## Electron-impact ionisation with the Lotz cross section

### Premises and conventions

Consider the ionisation step

$$\mathrm{M}^{+}+e^-\rightarrow \mathrm{M}^{2+}+2e^- ,$$

where M is a metal atom. The following premises and conventions are used.

1. The electron kinetic energy is $\varepsilon=m_e v^2/2$, with $m_e$ the electron mass and $v$ the speed. The ion is taken to be at rest, so that $v$ is also the relative speed.
2. The electron temperature $T_e$ is expressed as an energy; it stands for the product of Boltzmann's constant and the absolute temperature.
3. The electrons have an isotropic, non-relativistic Maxwellian velocity distribution.
4. The bound electrons are grouped into subshells $i$. Subshell $i$ holds $q_i$ electrons of binding energy $P_i$. The removal of one electron from any of these subshells counts as one event of the reaction above.
5. The cross section is the Lotz form with one common constant $a$,

$$\sigma(\varepsilon)=\sum_i\sigma_i(\varepsilon),\qquad
\sigma_i(\varepsilon)=
\begin{cases}
a\,q_i\,\dfrac{\ln(\varepsilon/P_i)}{\varepsilon P_i}, & \varepsilon\ge P_i,\\
0, & \varepsilon<P_i .
\end{cases}$$

The logarithm is dimensionless and the denominator is an energy squared, so $a$ has the dimension of area times energy squared.

The rate coefficient $K$ is defined by the number of events per volume and time, $K n_e n_+$, where $n_e$ and $n_+$ are the densities of electrons and of $\mathrm{M}^+$. An electron of speed $v$ contributes $\sigma v$ to this coefficient. Hence $K=\langle\sigma v\rangle$, the average over the electron speed distribution.

### Shape of one subshell term

With the reduced energy $u=\varepsilon/P_i$, the cross section of one subshell becomes

$$\sigma_i=\frac{a q_i}{P_i^2}\,\frac{\ln u}{u},\qquad u\ge1 .$$

Its derivative is proportional to $(1-\ln u)/u^2$. This is positive for $u<e$ and negative for $u>e$, where $e$ in this inequality is the base of natural logarithms. The cross section therefore rises from zero at threshold to a single maximum at $\varepsilon=eP_i$, where

$$\sigma_{i,\max}=\frac{a q_i}{e\,P_i^2}.$$

Near threshold, $\ln u=(u-1)+O((u-1)^2)$ and $1/u=1+O(u-1)$. The leading term is thus

$$\sigma_i\simeq \frac{a q_i}{P_i^3}(\varepsilon-P_i).$$

This linear rise will fix the low-temperature limit of the rate coefficient.

### The Maxwellian average as an energy integral

The normalised distribution of speeds is

$$f(v)\,dv=4\pi\left(\frac{m_e}{2\pi T_e}\right)^{3/2}v^2
\exp\!\left(-\frac{m_e v^2}{2T_e}\right)dv .$$

To change the variable to energy, use $d\varepsilon=m_e v\,dv$ and $v^2=2\varepsilon/m_e$. Then $v^3dv=v^2\,d\varepsilon/m_e=2\varepsilon\,d\varepsilon/m_e^2$, and

$$v f(v)\,dv
=\frac{8\pi}{m_e^2}\left(\frac{m_e}{2\pi T_e}\right)^{3/2}
\varepsilon\,e^{-\varepsilon/T_e}\,d\varepsilon
=\sqrt{\frac{8}{\pi m_e}}\;T_e^{-3/2}\,\varepsilon\,e^{-\varepsilon/T_e}\,d\varepsilon .$$

Introduce

$$\bar v=\sqrt{\frac{8T_e}{\pi m_e}} .$$

The weight then reads

$$v f(v)\,dv=\bar v\,\frac{\varepsilon}{T_e^2}\,e^{-\varepsilon/T_e}\,d\varepsilon .$$

Since $\int_0^\infty \varepsilon e^{-\varepsilon/T_e}d\varepsilon=T_e^2$, integration of both sides shows that $\bar v$ is the mean speed. For any cross section for which the integral converges,

$$K=\frac{\bar v}{T_e^2}\int_0^\infty \varepsilon\,\sigma(\varepsilon)\,e^{-\varepsilon/T_e}\,d\varepsilon. \tag{1}$$

### Reduction to the exponential integral

The average is linear in $\sigma$, so $K=\sum_iK_i$. Insert one Lotz term in (1). The factor $\varepsilon$ from the weight cancels the factor $\varepsilon$ in the denominator of the cross section:

$$K_i=\frac{\bar v\,a q_i}{P_iT_e^2}
\int_{P_i}^{\infty}\ln\!\left(\frac{\varepsilon}{P_i}\right)e^{-\varepsilon/T_e}\,d\varepsilon .$$

Set $\varepsilon=P_iu$ and $x_i=P_i/T_e$. With $d\varepsilon=P_i\,du$ this becomes

$$K_i=\frac{\bar v\,a q_i}{T_e^2}\,J(x_i),\qquad
J(x)=\int_1^\infty \ln u\;e^{-xu}\,du .$$

Integrate $J$ by parts, differentiating the logarithm and integrating the exponential:

$$J(x)=\left[-\frac{\ln u\;e^{-xu}}{x}\right]_1^\infty
+\frac1x\int_1^\infty\frac{e^{-xu}}{u}\,du .$$

The boundary term vanishes at $u=1$ because $\ln1=0$. It vanishes at infinity because, for $x>0$, the exponential decays faster than the logarithm grows. The remaining integral is the exponential integral

$$E_1(x)=\int_x^\infty\frac{e^{-t}}{t}\,dt
=\int_1^\infty\frac{e^{-xu}}{u}\,du ,$$

where the second form follows from $t=xu$. Thus

$$J(x)=\frac{E_1(x)}{x}. \tag{2}$$

Since $1/(T_e^2x_i)=1/(P_iT_e)$, the rate coefficient is

$$\boxed{K=\bar v\sum_i a q_i\,\frac{E_1(P_i/T_e)}{P_iT_e}} \tag{3}$$

An equivalent form separates a cross-section scale from a dimensionless function:

$$K_i=\bar v\,\frac{a q_i}{P_i^2}\,x_iE_1(x_i).$$

### Bounds and the low-temperature limit

For $t>x$ one has $1/t<1/x$, which gives an upper bound:

$$E_1(x)<\frac1x\int_x^\infty e^{-t}\,dt=\frac{e^{-x}}{x}.$$

For a lower bound, differentiate a trial function:

$$-\frac{d}{dt}\frac{e^{-t}}{t+1}
=e^{-t}\,\frac{t+2}{(t+1)^2}.$$

Because

$$\frac1t-\frac{t+2}{(t+1)^2}=\frac{1}{t(t+1)^2}>0 ,$$

this derivative is smaller than $e^{-t}/t$. Integration from $x$ to infinity gives $e^{-x}/(x+1)<E_1(x)$. Together,

$$\frac{e^{-x}}{x+1}<E_1(x)<\frac{e^{-x}}{x},\qquad x>0. \tag{4}$$

Define the low-temperature expression for subshell $i$ by

$$K_i^{\mathrm{c}}=\bar v\,\frac{a q_i}{P_i^2}\,e^{-P_i/T_e}.$$

Then $K_i/K_i^{\mathrm c}=x_ie^{x_i}E_1(x_i)$, and (4) yields

$$1<\frac{K_i^{\mathrm c}}{K_i}<1+\frac{T_e}{P_i}. \tag{5}$$

The ratio tends to one as $T_e/P_i\to0$. Hence $K_i$ tends to $K_i^{\mathrm c}$ in the sense that their ratio tends to one. At finite temperature $K_i^{\mathrm c}$ is too large, by a relative amount smaller than $T_e/P_i$.

The same limit follows from the threshold slope. Since $\ln u\le u-1$, the product $\varepsilon\sigma_i$ obeys

$$\varepsilon\sigma_i=\frac{a q_i}{P_i}\ln\frac{\varepsilon}{P_i}
\le\frac{a q_i}{P_i^2}(\varepsilon-P_i).$$

Use of the right-hand side in (1) gives the integral $\int_{P_i}^{\infty}(\varepsilon-P_i)e^{-\varepsilon/T_e}d\varepsilon=T_e^2e^{-P_i/T_e}$, and therefore $K_i^{\mathrm c}$. The excess of $K_i^{\mathrm c}$ over $K_i$ thus comes from replacing the logarithm by its tangent at threshold.

For several subshells, let $P_1$ be smaller than every other $P_i$. By (5), for $i\ne1$,

$$\frac{K_i}{K_1^{\mathrm c}}<
\frac{q_iP_1^2}{q_1P_i^2}\,
\exp\!\left(-\frac{P_i-P_1}{T_e}\right)\longrightarrow0
\qquad (T_e\to0).$$

The whole sum therefore tends, in ratio, to the term of the most weakly bound subshell:

$$K\longrightarrow \bar v\,\frac{a q_1}{P_1^2}\,e^{-P_1/T_e}
\qquad (T_e\ll P_1\ \text{and}\ T_e\ll P_i-P_1\ \text{for}\ i\ne1).$$

### Which electrons ionise, and the temperature sensitivity

Equation (1) assigns to each energy a share of the ionisation events proportional to $\varepsilon\sigma_i e^{-\varepsilon/T_e}$. For one Lotz term this share is proportional to $\ln u\,e^{-xu}$, with $x=P_i/T_e$. The mean energy of the ionising electrons, before the collision, is then

$$\langle\varepsilon\rangle_i
=P_i\,\frac{\int_1^\infty u\ln u\,e^{-xu}du}{\int_1^\infty\ln u\,e^{-xu}du}
=-P_i\,\frac{J'(x)}{J(x)} .$$

From the definition of $E_1$, $E_1'(x)=-e^{-x}/x$. Differentiation of (2) gives

$$J'(x)=-\frac{e^{-x}+E_1(x)}{x^2},$$

and hence

$$\langle\varepsilon\rangle_i=T_e\left[1+\frac{e^{-x}}{E_1(x)}\right]. \tag{6}$$

The bounds (4) are equivalent to $x<e^{-x}/E_1(x)<x+1$. Inserted in (6), they give

$$P_i+T_e<\langle\varepsilon\rangle_i<P_i+2T_e .$$

The mean energy of the ionising electrons lies between one and two $T_e$ above threshold.

This mean also determines how strongly $K_i$ responds to temperature. In (1), the prefactor $\bar v/T_e^2$ varies as $T_e^{-3/2}$, while $T_e\,\partial e^{-\varepsilon/T_e}/\partial T_e=(\varepsilon/T_e)e^{-\varepsilon/T_e}$. Therefore

$$s_i\equiv\frac{d\ln K_i}{d\ln T_e}
=\frac{\langle\varepsilon\rangle_i}{T_e}-\frac32
=\frac{e^{-x}}{E_1(x)}-\frac12. \tag{7}$$

It follows that $x-\tfrac12<s_i<x+\tfrac12$. The upper bound is the logarithmic slope of $K_i^{\mathrm c}$.

### A cross section with a near-threshold correction

The same integral handles the more general Lotz form

$$\sigma_i=\frac{a q_i}{P_i^2}\,\frac{\ln u}{u}
\left[1-b_i e^{-c_i(u-1)}\right],\qquad
0\le b_i<1,\quad c_i\ge0 .$$

In the average, the correction multiplies $e^{-x_iu}$ by $e^{-c_i(u-1)}$, and

$$e^{-x_iu}e^{-c_i(u-1)}=e^{c_i}e^{-(x_i+c_i)u}.$$

The second contribution is thus $b_ie^{c_i}J(x_i+c_i)$. Equation (2) then gives

$$K_i=\bar v\,\frac{a q_i}{P_i^2}\,x_i^2
\left[\frac{E_1(x_i)}{x_i}
-b_i e^{c_i}\,\frac{E_1(x_i+c_i)}{x_i+c_i}\right]. \tag{8}$$

For $b_i=0$ this is the corresponding term of (3). For $x_i\to\infty$ at fixed $c_i$, the bounds (4) show that the two terms in the bracket tend, in ratio, to $e^{-x_i}/x_i^2$ and $b_ie^{-x_i}/x_i^2$. The low-temperature rate is therefore multiplied by $1-b_i$, which is also the factor by which the correction reduces the threshold slope.

### Illustration: the step from Ti⁺ to Ti²⁺ in a pulsed magnetron

The step $\mathrm{Ti}^++e^-\rightarrow\mathrm{Ti}^{2+}+2e^-$ is represented here by a model metal ion with two subshells. Its occupations and binding energies, listed below, are assumed parameters, as is the Lotz constant $a=$ 4.5 × 10⁻¹⁴ cm² eV². The correction factor is omitted, so $b_i=0$. The results belong to this model ion.

During the pulse, the electron temperature is $T_e=$ 4 eV and the electron density is $n_e=$ 10¹³ cm⁻³, both uniform in the ionisation region. The mean electron speed is

$\bar v=$ 1.34 × 10⁸ cm/s.

Equation (3) gives the following contributions.

| Subshell | $q_i$ (assumed) | $P_i$ in eV (assumed) | $x_i=P_i/T_e$ | $E_1(x_i)$ | $K_i$ in cm³/s |
|---|---|---|---|---|---|
| 1 | 3 | 14 | 3.50 | 0.00697 | 2.25 × 10⁻⁹ |
| 2 | 6 | 40 | 10.0 | 4.16 × 10⁻⁶ | 9.39 × 10⁻¹³ |

The sum is $K=$ 2.25 × 10⁻⁹ cm³/s. The second subshell supplies a fraction 4.17 × 10⁻⁴ of it, although it holds more electrons than the first.

For the first subshell, the low-temperature expression gives $K_1^{\mathrm c}=$ 2.78 × 10⁻⁹ cm³/s. The ratio $K_1^{\mathrm c}/K_1$ is 1.24, below the upper bound $1+T_e/P_1=$ 1.29 from (5). By (6), the electrons that ionise this subshell have a mean energy of 21.3 eV. This lies below the energy of the cross-section maximum, $eP_1=$ 38.1 eV. The temperature exponent (7) is $s_1=$ 3.83.

The low-temperature expression $K_1^{\mathrm c}$ lies above $K_1$ throughout the plotted range, and their ratio grows with $T_e$. The curves show the rate coefficients of the model ion against electron temperature, with $a$, $q_i$ and $P_i$ held at the values above. $K_2$ rises more steeply than $K_1$ but remains below it.

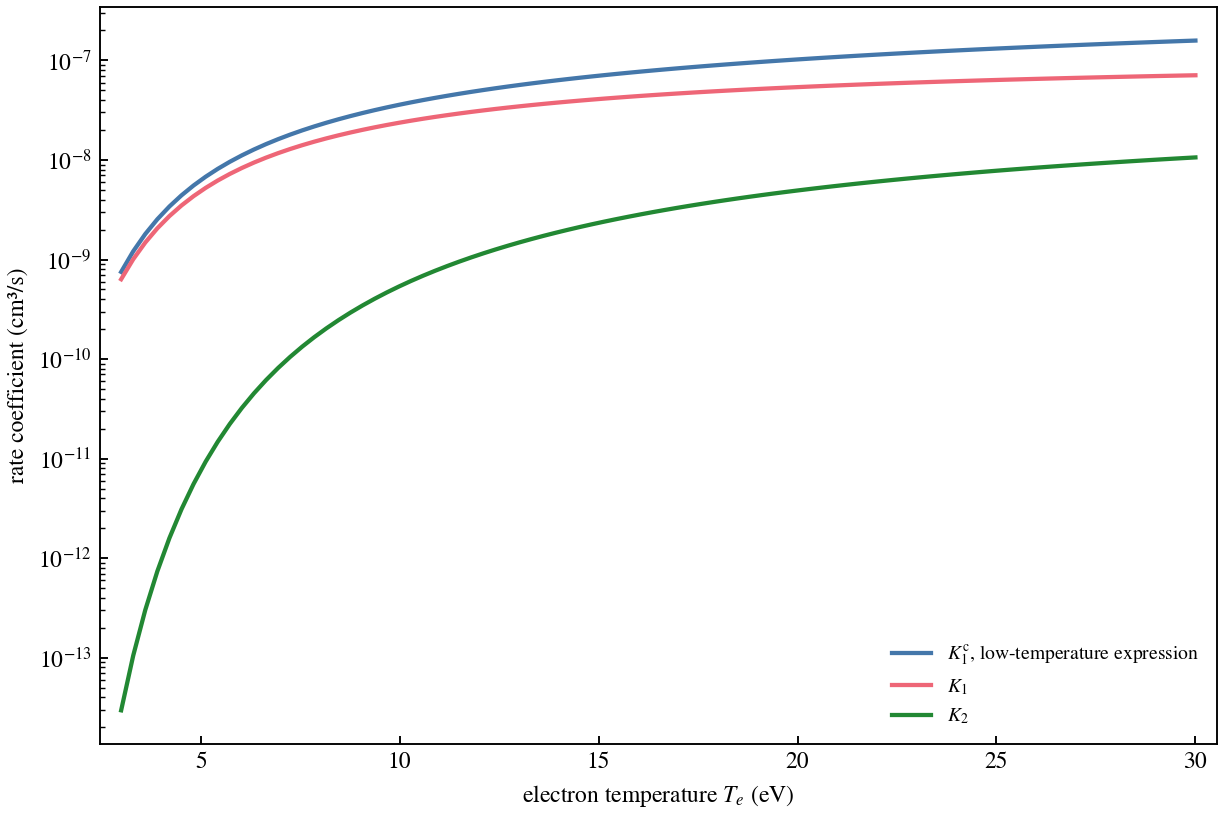

To turn the rate coefficient into a conversion probability, let an ion cross the region along a path of length 2 cm at an assumed constant speed of 1000 m/s. Its transit time is

$t=$ 20.0 µs.

The ion enters at the start of a pulse of length 100 µs, so the transit ends within the pulse. Let the reaction considered be the sole process that changes the charge of $\mathrm{M}^+$. The number $N$ of ions still singly charged then obeys

$$\frac{dN}{dt}=-Kn_eN,\qquad N(t)=N(0)\,e^{-Kn_et}.$$

The ionisation frequency is $Kn_e=$ 2.25 × 10⁴ s⁻¹, which corresponds to a mean time of 44.4 µs before ionisation in an unbounded region under the same steady conditions. The fraction of ions that undergo the step during transit is

$$F=1-e^{-Kn_et},$$

with the value $F=$ 0.362.